# Absorption-limited yield of a high-harmonic source

Dear colleague,

The harmonic yield of your hydrogen jet depends on three lengths: the jet length $L$, the absorption length $A$ of the harmonic intensity, and the coherence length $C=\pi/|\Delta k|$, where $\Delta k$ is the phase mismatch. For uniform emitters with a given amplitude of the source polarisation, the yield is proportional to

$$
Y=\frac{4\mathit{A}^2}{1+4\pi^2\mathit{A}^2/C^2}\left[1+e^{-L/A}-2\cos\!\left(\frac{\pi L}{C}\right)e^{-L/(2\mathit{A})}\right]. \tag{1}
$$

I derive this from Maxwell's equations, then extract the long-jet limit and the best jet length, and finally put in numbers for a source at 50 nm.

## Premises and conventions

1. **Geometry.** The harmonic is a linearly polarised plane wave of angular frequency $\omega$ travelling along $z$. The jet fills $0\le z\le L$ with uniform molecular density $n$. Its two faces reflect nothing.
2. **Emitters.** The driving laser induces the source polarisation $\mathrm{Re}[P_0e^{i(k_sz-\omega t)}]$ inside the jet. The complex amplitude $P_0=nd$ is constant, with $d$ the dipole amplitude per molecule, and $k_s$ is real. The number $k_s$ contains every contribution to the phase gradient of the source.
3. **Propagation.** The gas responds linearly to the harmonic, which has the complex wave number
$$K=k_h+\frac{i}{2\mathit{A}},\qquad k_h>0,\quad A>0.$$
4. **Prefactor.** The refractive index of the gas is taken as 1 in the constant in front of the emission integral, so $K$ is replaced there by $\omega/c$. In the phases and the attenuation $K$ is kept in full.
5. **Yield.** The yield is the harmonic energy leaving the exit face per pulse. Beam area and pulse duration are fixed, and the amplitudes are constant during the pulse, so the yield is proportional to the exit intensity.

Fields are real parts of complex amplitudes times $e^{-i\omega t}$. A free harmonic wave then varies as $e^{iKz}$, and its intensity as $|e^{iKz}|^2=e^{-z/A}$. This identifies $A$ as the intensity absorption length. The field amplitude falls as $e^{-z/(2\mathit{A})}$.

The phase mismatch is

$$
\Delta k=k_s-k_h .
$$

Two emitters a distance $C=\pi/|\Delta k|$ apart contribute to the exit field with a phase difference of $\pi$.

## Step 1: from the wave equation to a sum over emitters

For a transverse field depending on $z$ alone, Maxwell's equations give

$$
\frac{d^2E}{dz^2}+K^2E=-\mu_0\omega^2P(z),\qquad P(z)=P_0e^{ik_sz}\ \text{for } 0\le z\le L, \tag{2}
$$

and $P=0$ elsewhere. Since the faces reflect nothing, the field in the jet is the same as if the medium continued beyond both faces without emitters. We therefore need the response to one thin emitting sheet, the function $G$ that satisfies

$$
G''+K^2G=-\delta(z)
$$

and decays on both sides. It is

$$
G(z)=\frac{i}{2\mathit{K}}e^{iK|z|}.
$$

Away from $z=0$ this solves the homogeneous equation. At $z=0$ it is continuous, and its slope changes from $+\tfrac12$ to $-\tfrac12$. The jump of $-1$ is what the delta function demands. Because $\mathrm{Im}\,K>0$, the function decays in both directions.

Equation (2) is linear, so its solution is the superposition of all sheets:

$$
E(z)=\mu_0\omega^2\int_0^L\frac{i}{2\mathit{K}}e^{iK|z-z'|}P(z')\,dz'. \tag{3}
$$

At the exit face $z=L$ every emitter lies upstream, and $|L-z'|=L-z'$. The exponent in (3) becomes

$$
iK(L-z')+ik_sz'=ik_hL-\frac{L-z'}{2\mathit{A}}+i\,\Delta k\,z'.
$$

The first term is common to all emitters and has modulus 1 after exponentiation. With $K$ replaced by $\omega/c$ in the prefactor, the latter has modulus $\mu_0\omega^2|P_0|/(2\omega/c)=\mu_0\omega c|P_0|/2$. Hence

$$
|E(L)|=\frac{\mu_0\omega c|P_0|}{2}\,|J|,\qquad
J=\int_0^Le^{-(L-z')/(2\mathit{A})}e^{i\Delta k z'}\,dz'. \tag{4}
$$

The exit intensity is $I=\tfrac12\varepsilon_0c|E(L)|^2$. Using $\mu_0\varepsilon_0c^2=1$,

$$
I=\frac{\omega^2|P_0|^2}{8\varepsilon_0c}\,Y,\qquad Y=|J|^2. \tag{5}
$$

The quantity $Y$ has the dimension of a squared length and holds the whole dependence on $L$, $A$ and $C$.

## Step 2: the integral and its square

Take the constant $e^{-L/(2\mathit{A})}$ out of $J$ and integrate the remaining exponential:

$$
J=e^{-L/(2\mathit{A})}\,\frac{e^{[1/(2\mathit{A})+i\Delta k]L}-1}{1/(2\mathit{A})+i\Delta k}
=\frac{e^{i\Delta kL}-e^{-L/(2\mathit{A})}}{1/(2\mathit{A})+i\Delta k}. \tag{6}
$$

The denominator cannot vanish, because its real part is positive. The squared modulus of the numerator is

$$
\left(e^{i\Delta kL}-e^{-L/(2\mathit{A})}\right)\left(e^{-i\Delta kL}-e^{-L/(2\mathit{A})}\right)
=1+e^{-L/A}-2\cos(\Delta kL)\,e^{-L/(2\mathit{A})} .
$$

The squared modulus of the denominator is

$$
\frac{1}{4\mathit{A}^2}+\Delta k^2=\frac{1+4\mathit{A}^2\Delta k^2}{4\mathit{A}^2}.
$$

The cosine and the square are even in $\Delta k$, so its sign drops out and we may set $|\Delta k|=\pi/C$. Dividing the two expressions gives (1).

## Step 3: three limits

**No absorption.** For $A\to\infty$ at fixed $L$ and $C$, the prefactor tends to $C^2/\pi^2$ and the bracket to $2-2\cos(\pi L/C)$. Therefore

$$
Y\to Y_0=\frac{4\mathit{C}^2}{\pi^2}\sin^2\!\left(\frac{\pi L}{2\mathit{C}}\right). \tag{7}
$$

**Perfect phase matching.** For $C\to\infty$ the cosine tends to 1 and the bracket becomes a square:

$$
Y\to4\mathit{A}^2\left(1-e^{-L/(2\mathit{A})}\right)^2. \tag{8}
$$

This rises with $L$ towards $4\mathit{A}^2$. Emitters far upstream still radiate, but their light is absorbed before the exit.

**Long jet.** For $L\to\infty$ both exponentials vanish, leaving

$$
Y_\infty=\frac{4\mathit{A}^2}{1+4\pi^2\mathit{A}^2/C^2}. \tag{9}
$$

This is the absorption-limited yield. Phase mismatch lowers it from $4\mathit{A}^2$ by the factor $1+4\pi^2\mathit{A}^2/C^2$.

The limit also shows what density can do. By the Beer–Lambert law, $A=1/(n\sigma)$, with $\sigma$ the absorption cross-section per molecule. Suppose that $d$ and $\sigma$ stay fixed and that the mismatch scales as $|\Delta k|=\eta n$ with constant $\eta$. Since $|P_0|^2=n^2|d|^2$, the intensity (5) of a long jet is proportional to

$$
n^2Y_\infty=\frac{4}{\sigma^2+4\eta^2}. \tag{10}
$$

The density has cancelled. Under these premises, raising the pressure of a jet already in the long limit brings no further yield.

## Step 4: the best jet length

Let $C$ be finite, and hold $A$ and $C$ fixed while $L$ varies. Define

$$
x=\frac{\pi L}{C},\qquad a=\frac{C}{2\pi A},
$$

so that $L/(2\mathit{A})=ax$. Differentiating (1) gives

$$
\frac{dY}{dL}=\frac{Y_\infty}{A}\,e^{-ax}\left[\cos x+\frac{\sin x}{a}-e^{-ax}\right]. \tag{11}
$$

The sign of the slope is the sign of the bracket, and hence of the bracket multiplied by $e^{ax}$:

$$
g(x)=e^{ax}\left(\cos x+\frac{\sin x}{a}\right)-1,\qquad
g'(x)=\left(a+\frac1a\right)e^{ax}\cos x .
$$

We have $g(0)=0$. The function rises up to $x=\pi/2$ and falls from there to $g(\pi)=-e^{a\pi}-1<0$. It thus has one zero $x_b$ in $0<x<\pi$, and this zero lies between $\pi/2$ and $\pi$. The yield rises before $x_b$ and falls between $x_b$ and $\pi$.

No longer jet can do better. For $x>\pi$ the bracket of (1) satisfies

$$
1+e^{-2ax}-2e^{-ax}\cos x\le\left(1+e^{-ax}\right)^2<\left(1+e^{-a\pi}\right)^2,
$$

and the last expression is the value of that bracket at $x=\pi$. The overall maximum therefore sits at

$$
L_b=\frac{C}{\pi}\,x_b,\qquad \frac C2<L_b<C,\qquad
\cos x_b+\frac{\sin x_b}{a}=e^{-ax_b}. \tag{12}
$$

The same comparison shows that $Y(L_b)\ge Y(C)=Y_\infty(1+e^{-a\pi})^2>Y_\infty$. With a finite coherence length, the best jet thus yields more than an infinitely long one. In the long jet, light from the far upstream part interferes destructively with light from nearer the exit. Ending the jet at $L_b$ removes that part.

## Numerical illustration: a hydrogen jet at 50 nm

Take a model jet of molecular hydrogen with density 10¹⁸ $\mathrm{cm^{-3}}$ and length 3 mm, emitting at a vacuum wavelength $\lambda$ of 50 nm. Two parameters are assumed: an absorption cross-section of 5 × 10⁻¹⁸ $\mathrm{cm^2}$ per molecule and a coherence length of 8 mm. The results below are those of this model.

The absorption length is $A=1/(n\sigma)$, which is 2 mm. The mismatch $|\Delta k|=\pi/C$ is 0.393 $\mathrm{mm^{-1}}$. Divided by $\omega/c=2\pi/\lambda$, it corresponds to an effective index difference $\lambda/(2\mathit{C})$ of 3.13 × 10⁻⁶ between source and harmonic.

The prefactor of (1), which is also the long-jet limit (9), is 4.61 $\mathrm{mm^2}$. The bracket is 0.862. Their product is

$Y$ = 3.98 $\mathrm{mm^2}$.

Without absorption, (7) would give 8.01 $\mathrm{mm^2}$ for the same length and mismatch, so absorption leaves a fraction 0.497 of the transparent yield.

For the best length, $a$ is 0.637 and the root of (12) is $x_b$ = 2.46. This gives $L_b$ = 6.27 mm. The three cases compare as follows, with $4\mathit{A}^2$ the long-jet yield at perfect phase matching:

| Jet length | $Y$ in $\mathrm{mm^2}$ | $Y/(4\mathit{A}^2)$ |
|---|---|---|
| 3 mm | 3.98 | 0.248 |
| 6.27 mm | 6.31 | 0.395 |
| infinite | 4.61 | 0.288 |

Lengthening the jet to $L_b$ at unchanged density, dipole amplitude and mismatch multiplies the yield by 1.59. With the same sample, optics and pulse rate, your reflectometer then collects a given mean number of photons in a fraction 0.630 of the original time.

Step 4 is illustrated by the yield $Y$ plotted against the jet length $L$, with $A$ held at 2 mm, for the model's coherence length of 8 mm and for perfect phase matching. At the finite coherence length the yield peaks at $L_b$ and then drops, settling at the long-jet limit $Y_\infty$. With perfect phase matching it has no such peak and keeps rising towards $4\mathit{A}^2$.

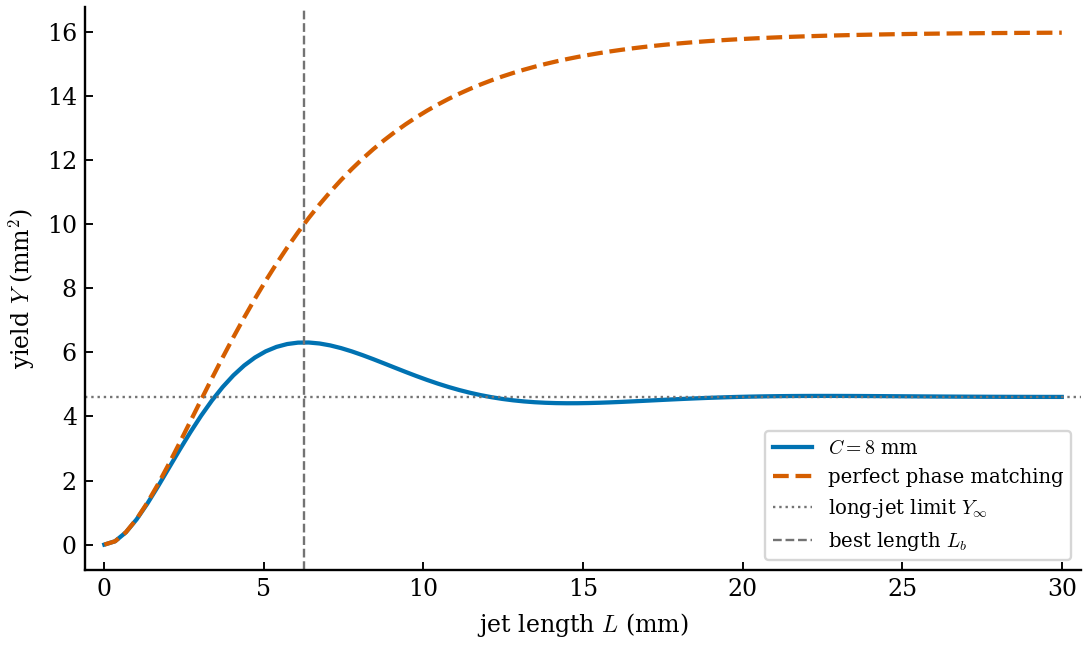

